\section{Radial collapse barrier and Arrhenius lifetime of a skyrmion}

\subsection{Energy, units and result}

A chiral magnetic film of thickness $t$ carries a N\'eel skyrmion. The polar angle $\theta(r)$ of the magnetization runs from $\theta(0)=\pi$ to $\theta(\infty)=0$. The energy above the uniform state is taken as local, with exchange stiffness $A$, interfacial Dzyaloshinskii--Moriya constant $D>0$, effective uniaxial anisotropy $K>0$, magnetization $M$, and a field $B\ge 0$ along the background. Lengths are measured in $\ell=\sqrt{A/K}$ and energies in $2\pi At$, so that $E=2\pi At\,e$ with
\begin{equation}
e=\int_0^\infty\Big[r\theta'^2+\frac{\sin^2\theta}{r}+r\sin^2\theta+\kappa\,(r\theta'+\sin\theta\cos\theta)+b\,r(1-\cos\theta)\Big]dr ,
\label{eq:e}
\end{equation}
\begin{equation}
\kappa=\frac{4}{\pi}\frac{D}{D_c},\qquad D_c=\frac{4}{\pi}\sqrt{AK},\qquad b=\frac{MB}{K},\qquad \delta=1-\frac{D}{D_c}.
\end{equation}
The radius $R$ is defined by $\theta(R)=\pi/2$. ``Near $D_c$'' means $R\gg1$ with $\delta\ge 0$ of order $R^{-2}$ and $b$ of order $R^{-3}$ or smaller.

Along the radial collapse path the core shrinks to zero, and the barrier is
\begin{equation}
\Delta E=8\pi At-E_{\rm sk}.
\label{eq:barrier}
\end{equation}
Near $D_c$, to leading order,
\begin{equation}
E_{\rm sk}=2\pi At\,\min_R\Big[4\delta R+\frac{C}{R}+bR^2\Big],
\label{eq:esk}
\end{equation}
where $C=1.921$ is a pure number derived below. At $B=0$ the minimum lies at $R=\sqrt{C/4\delta}$, and
\begin{equation}
\Delta E=8\pi At\Big[1-\sqrt{C\,(1-D/D_c)}\Big].
\label{eq:zero}
\end{equation}
For $k_BT\ll\Delta E$ the lifetime is
\begin{equation}
\tau=\tau_0\,e^{\Delta E/k_BT},\qquad
\frac1{\tau_0}=\frac{\lambda}{2\pi}\sqrt{\frac{\prod_j\mu_j}{\prod_j\nu_j}} .
\label{eq:tau}
\end{equation}
Here $\mu_j$ are the mode stiffnesses at the minimum, $\nu_j$ their absolute values at the saddle, and $\lambda$ is the growth rate of the unstable mode.

\subsection{First route: profiles and equilibrium flux}

\paragraph{Upper end of the path.} With $r=R\rho$ and primes denoting $d/d\rho$, the stationarity condition of Eq.~(\ref{eq:e}) away from the held point $\rho=1$ is
\begin{equation}
\rho(\rho\theta')'=\sin\theta\cos\theta-\kappa R\rho\sin^2\theta+R^2\rho^2\Big(\sin\theta\cos\theta+\frac b2\sin\theta\Big).
\end{equation}
For $R\to0$ at fixed $\rho$ the first term on the right remains. Integration over $\ln\rho$ gives $(\rho\theta')^2=\sin^2\theta$, the constant being zero because both ends are uniform. The solution is the Belavin--Polyakov core, $\tan(\theta/2)=1/\rho$.

A family with this core at small $R$ and an exponential tail is
\begin{equation}
\tan\frac\theta2=\frac{\sinh R}{\sinh r},\qquad \frac{d\theta}{dr}=-\sin\theta\coth r .
\label{eq:family}
\end{equation}
Inserting it in Eq.~(\ref{eq:e}), and using $\int(r\theta'+\sin\theta\cos\theta)dr=2\int r\sin^2\theta\,\theta'dr$, which follows by parts, gives
\begin{align}
e={}&2\int_0^\infty\sin^2\theta\coth r\,dr+\int_0^\infty r\sin^2\theta\Big[1+\Big(\coth r-\frac1r\Big)^2\Big]dr\nonumber\\
&-2\kappa\int_0^\infty r\sin^3\theta\coth r\,dr+b\int_0^\infty r(1-\cos\theta)\,dr .
\label{eq:path}
\end{align}
The first term equals $2\int_0^\pi\sin\theta\,d\theta=4$. In the second, $0\le\coth r-1/r<1$. Since $\sin\theta\le1$ and $\sin\theta\le2\sinh R/\sinh r$, that term is of order $R^2\ln(1/R)$, and so is the field term. In the third, $r\coth r\to1$ on the scale of the core, which leaves $-2\kappa R\int 8\rho^3(1+\rho^2)^{-3}d\rho=-4\kappa R$. Hence
\begin{equation}
e=4-4\kappa R+o(R),
\end{equation}
and the path reaches $e=4$, that is $E=8\pi At$, from below as $R\to0$. If it has no higher point before that end, Eq.~(\ref{eq:barrier}) follows.

\paragraph{Lower end of the path.} For $R\gg1$ put $x=r-R$ and $\theta=\theta_0(x)+\varphi(x)/R$, with $\sin\theta_0=s=\operatorname{sech}x$ and $\cos\theta_0=\tanh x$, so that $\theta_0'=-s$. The wall alone contributes $R(4-\pi\kappa)=4\delta R$, then $R^{-1}\int s^2dx=2/R$, and a field term $bR^2$ to the order kept. Terms of order $R^0$ vanish by parity. The terms containing $\varphi$ are, after integration by parts,
\begin{equation}
\frac1R\int_{-\infty}^{\infty}\big[\varphi'^2+(1-2s^2)\varphi^2+2f\varphi\big]dx,\qquad f=s-\frac4\pi s^2 ,
\label{eq:quad}
\end{equation}
where $\kappa$ has been replaced by $4/\pi$ because $\delta$ is of order $R^{-2}$. The shift mode $\varphi\propto s$ has no restoring force, and $\int sf\,dx=2-2=0$ shows that it is not driven.

The minimizing $\varphi$ obeys $-\varphi''+(1-2s^2)\varphi=-f$. With $\varphi=su$ this becomes $(s^2u')'=sf$, hence
\begin{equation}
s^2u'=G(x)=\tanh x-\frac2\pi\big[\operatorname{sech}x\tanh x+\arctan(\sinh x)\big].
\end{equation}
The minimum of the integral in Eq.~(\ref{eq:quad}) is $\int f\varphi\,dx=\int(s^2u')'u\,dx=-\int s^2u'^2dx$. Therefore
\begin{equation}
C=2-\int_{-\infty}^{\infty}G^2\cosh^2x\,dx=2-0.0790=1.921.
\label{eq:C}
\end{equation}
Minimization over $R$ gives Eq.~(\ref{eq:esk}). For $b=0$ it yields $e_{\rm sk}=4\sqrt{C\delta}$ and Eq.~(\ref{eq:zero}).

\paragraph{Rate.} The continuum path ends on a limit, not on a stationary state. For the prefactor, take a lattice of $N$ spins with one saddle, and let its energy $E_s$ equal $8\pi At$. In canonical spin coordinates suppose
\begin{equation}
E=E_s+\tfrac12\big(-\nu_QQ^2+\nu_PP^2\big)+\tfrac12\sum_{j=2}^{N}w_j(Q_j^2+P_j^2).
\end{equation}
Undamped precession gives $\dot Q=\nu_PP$ and $\dot P=\nu_QQ$, so the growth rate is $\lambda=\sqrt{\nu_Q\nu_P}$. The equilibrium flux through $Q=0$ towards the uniform state is
\begin{equation}
e^{-E_s/k_BT}\int_0^\infty\nu_PP\,e^{-\nu_PP^2/2k_BT}dP\prod_{j=2}^{N}\frac{2\pi k_BT}{w_j}
=e^{-E_s/k_BT}\,k_BT\prod_{j=2}^{N}\frac{2\pi k_BT}{w_j}.
\end{equation}
The harmonic weight of the skyrmion is $e^{-E_{\rm sk}/k_BT}(2\pi k_BT)^N/\sqrt{\prod\mu_j}$. The product of all saddle stiffnesses is $\prod\nu_j=\lambda^2\prod w_j^2$. Dividing flux by weight gives $1/\tau$ as in Eq.~(\ref{eq:tau}).

\subsection{Second route: Hamilton--Jacobi function and diffusion}

\paragraph{Upper end of the path.} The exchange density obeys
\begin{equation}
r\theta'^2+\frac{\sin^2\theta}{r}=\frac{d}{dr}(2\cos\theta)+r\Big(\theta'+\frac{\sin\theta}{r}\Big)^2 ,
\end{equation}
so every radial profile with the stated ends has exchange energy $e_{\rm ex}\ge4$. Let $a=\int r\sin^2\theta\,dr$, and define collapse by $a\to0$. The Cauchy--Schwarz inequality bounds the chiral term:
\begin{equation}
2\kappa\int_0^\infty r\sin^2\theta\,|\theta'|\,dr\le2\kappa\sqrt{e_{\rm ex}\,a}.
\end{equation}
The anisotropy and field terms are not negative. Since $e_{\rm ex}-2\kappa\sqrt{e_{\rm ex}a}$ increases with $e_{\rm ex}$ for $e_{\rm ex}>\kappa^2a$,
\begin{equation}
e\ge4-4\kappa\sqrt a\qquad(\kappa^2a\le4).
\end{equation}
No collapsing sequence can therefore end below $e=4$.

The value is reached in the limit by $\tan(\theta/2)=R(1/r-r)$ for $r<1$ and $\theta=0$ beyond. There $\theta'+\sin\theta/r=-2r\sin\theta/(1-r^2)$ and $\sin\theta\le2R(1-r^2)/r$, so the squared term adds at most $\int_0^116R^2r\,dr=8R^2$. The other terms vanish with $R$ as well. The end of the path is again $8\pi At$, and Eq.~(\ref{eq:barrier}) holds under the same condition on intermediate points.

\paragraph{Lower end of the path.} Set $\kappa=\kappa_0=4/\pi$ and $b=0$ first. For any function $S(r,\theta)$ the integrand of Eq.~(\ref{eq:e}) is $dS/dr+r(\theta'-g)^2+\mathcal N$, with
\begin{equation}
g=\frac{1}{2r}\frac{\partial S}{\partial\theta}-\frac{\kappa_0}2,\qquad
\mathcal N=\frac{\sin^2\theta}{r}+r\sin^2\theta+\kappa_0\sin\theta\cos\theta-rg^2-\frac{\partial S}{\partial r}.
\end{equation}
The Hamilton--Jacobi equation is $\mathcal N=0$. It is solved through order $1/r$ by
\begin{equation}
S=r(\kappa_0\theta+2\cos\theta-2)+v_1(\theta)+\frac{v_2(\theta)}r,
\end{equation}
\begin{equation}
v_1'=\frac{2\cos\theta-2+\kappa_0(\theta-\sin\theta\cos\theta)}{\sin\theta},\qquad
v_2'=\frac{v_1'^2}{4\sin\theta}-\sin\theta ,
\label{eq:hj}
\end{equation}
where primes on $v_1$ and $v_2$ denote $d/d\theta$. The numerator of $v_1'$ vanishes at both $\theta=0$ and $\theta=\pi$ because $\kappa_0\pi=4$.

Consider a window of half-width $\eta$ around the wall, with $\ln R\ll\eta\ll R$. The flow $\theta'=g$ crosses it from $\pi$ to $0$ up to exponentially small ends, and the squared term vanishes on it. The energy is then the difference of $S$ between the two ends. The part linear in $r$ is zero at both. The function $v_1'$ is odd about $\theta=\pi/2$, so $v_1(0)=v_1(\pi)$. What remains is
\begin{equation}
e=\frac{v_2(0)-v_2(\pi)}R=\frac1R\Big[2-\int_0^\pi\frac{v_1'^2}{4\sin\theta}d\theta\Big]=\frac CR ,
\end{equation}
up to terms of order $\eta/R^2$. The integral is that of Eq.~(\ref{eq:C}) after the substitution $\cos\theta=\tanh x$. Small $\delta$ and $b$ add their first-order terms on the wall, $4\delta R$ and $bR^2$, and their effect on the profile enters at higher order. This is Eq.~(\ref{eq:esk}).

\paragraph{Rate.} Now let the $n=2N$ spin coordinates $q_j$ relax with one mobility $\Gamma$, so that the probability density obeys $\partial_tp=\Gamma\nabla\cdot(p\nabla E+k_BT\nabla p)$. Write the steady density near the saddle as $p=\zeta(q_1)e^{-E/k_BT}$, with $q_1$ along the unstable mode of stiffness $-\nu_1$. Stationarity requires $k_BT\zeta''=-\nu_1q_1\zeta'$. With $\zeta=1$ on the skyrmion side and $\zeta=0$ on the other,
\begin{equation}
\zeta'=-\sqrt{\frac{\nu_1}{2\pi k_BT}}\;e^{-\nu_1q_1^2/2k_BT}.
\end{equation}
The current $-\Gamma k_BT\zeta'e^{-E/k_BT}$, integrated over the surface $q_1=0$, is
\begin{equation}
\Gamma k_BT\sqrt{\frac{\nu_1}{2\pi k_BT}}\;e^{-E_s/k_BT}\prod_{j=2}^{n}\sqrt{\frac{2\pi k_BT}{\nu_j}} .
\end{equation}
Division by the weight $e^{-E_{\rm sk}/k_BT}\prod_{j=1}^n\sqrt{2\pi k_BT/\mu_j}$ gives Eq.~(\ref{eq:tau}) with $\lambda=\Gamma\nu_1$.

\subsection{What each route assumes}

Both routes assume the local energy (\ref{eq:e}), radial profiles, and a path that does not exceed $8\pi At$ before its end. Equations~(\ref{eq:esk}) and (\ref{eq:zero}) also require the ordering of $R$, $\delta$ and $b$ stated for ``near $D_c$''. The rate requires $k_BT\ll\Delta E$, a lattice saddle at $8\pi At$ with one unstable mode, and positive stiffness for every other mode, including translation.

The first route assumes an explicit collapsing family and a wall profile that can be expanded in $1/R$. Its rate assumes equilibrium in the skyrmion state, undamped precession at the saddle, and no return after a crossing.

The second route needs no family for its lower bound, which covers every radial profile with $a\to0$. Its wall energy assumes that $S$ can be expanded in $1/r$. Its rate assumes purely relaxational motion with equal mobility for all spin coordinates, and absorption beyond the saddle. The two rates share the stiffness ratio and differ in $\lambda$.

\subsection{A model Pd/Fe/Ir(111) film versus field}

Consider a model film with the layer order Pd/Fe/Ir(111). Its assumed parameters are $A=12$~meV/nm, $K=15$~meV/nm$^3$, $t=0.4$~nm, $D/D_c=0.98$ and a moment density of $100$ Bohr magnetons per nm$^3$. The prefactor $\tau_0=0.1$~ns is also assumed, and is held fixed as the field changes. The numbers below belong to this model.

The length unit is $\ell=0.894$~nm, and the path ends at $8\pi At=121$~meV. In a field the radius follows from
\begin{equation}
4\delta+2bR=\frac C{R^2}.
\end{equation}
Because $e$ is stationary in $R$, the barrier changes with field as
\begin{equation}
\frac{\partial\Delta E}{\partial B}=-2\pi Mt\,(R\ell)^2<0 .
\end{equation}
At $T=40$~K, Eqs.~(\ref{eq:barrier}), (\ref{eq:esk}) and (\ref{eq:tau}) give:

\begin{center}
\begin{tabular}{ccccc}
$B$ (T) & $R\ell$ (nm) & $\Delta E$ (meV) & $\Delta E/k_BT$ & $\tau$ (s)\\
\hline
0 & 4.38 & 97.0 & 28.1 & 166\\
0.02 & 3.34 & 92.9 & 26.9 & 50.2\\
0.05 & 2.77 & 88.9 & 25.8 & 15.8
\end{tabular}
\end{center}

The condition on intermediate points can be sampled with the family (\ref{eq:family}). At $B=0.05$~T and $R=3,\,2,\,1,\,1/2,\,1/10$ its energies are $e=1.18$, $1.42$, $2.07$, $2.69$ and $3.60$. They rise as the core shrinks and stay below 4. The field term in Eq.~(\ref{eq:e}) is not negative, so at these radii the same bound holds for the smaller fields in the table.

Does the energy rise above the collapse value $e=4$ anywhere between the sampled radii? The figure shows $e$ for the family (\ref{eq:family}) against $R$ at $D/D_c=0.98$ and the three fields of the table, $B=0$, $0.02$ and $0.05$~T. All three curves stay below 4 over the plotted range and climb steadily from their minimum towards it as the core shrinks, while a larger field moves the minimum to smaller $R$ and higher energy.

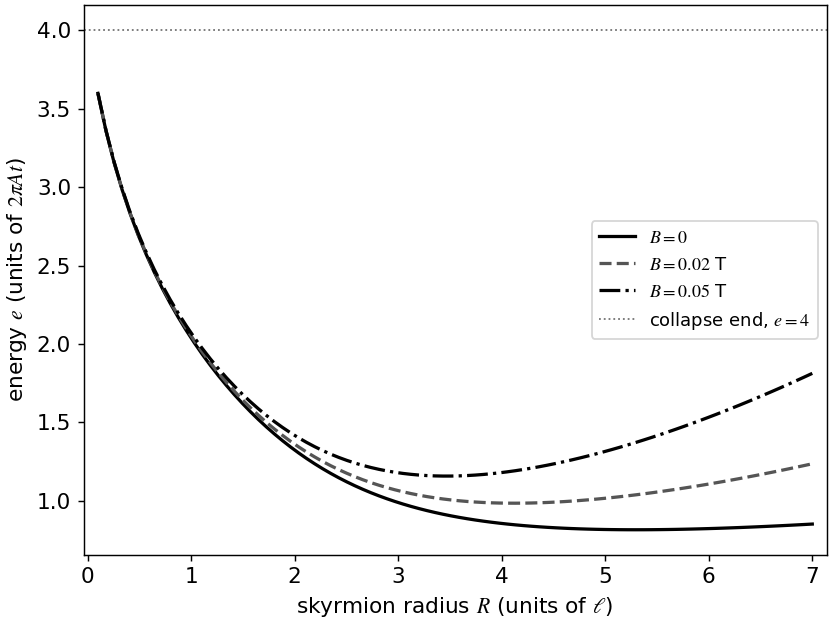

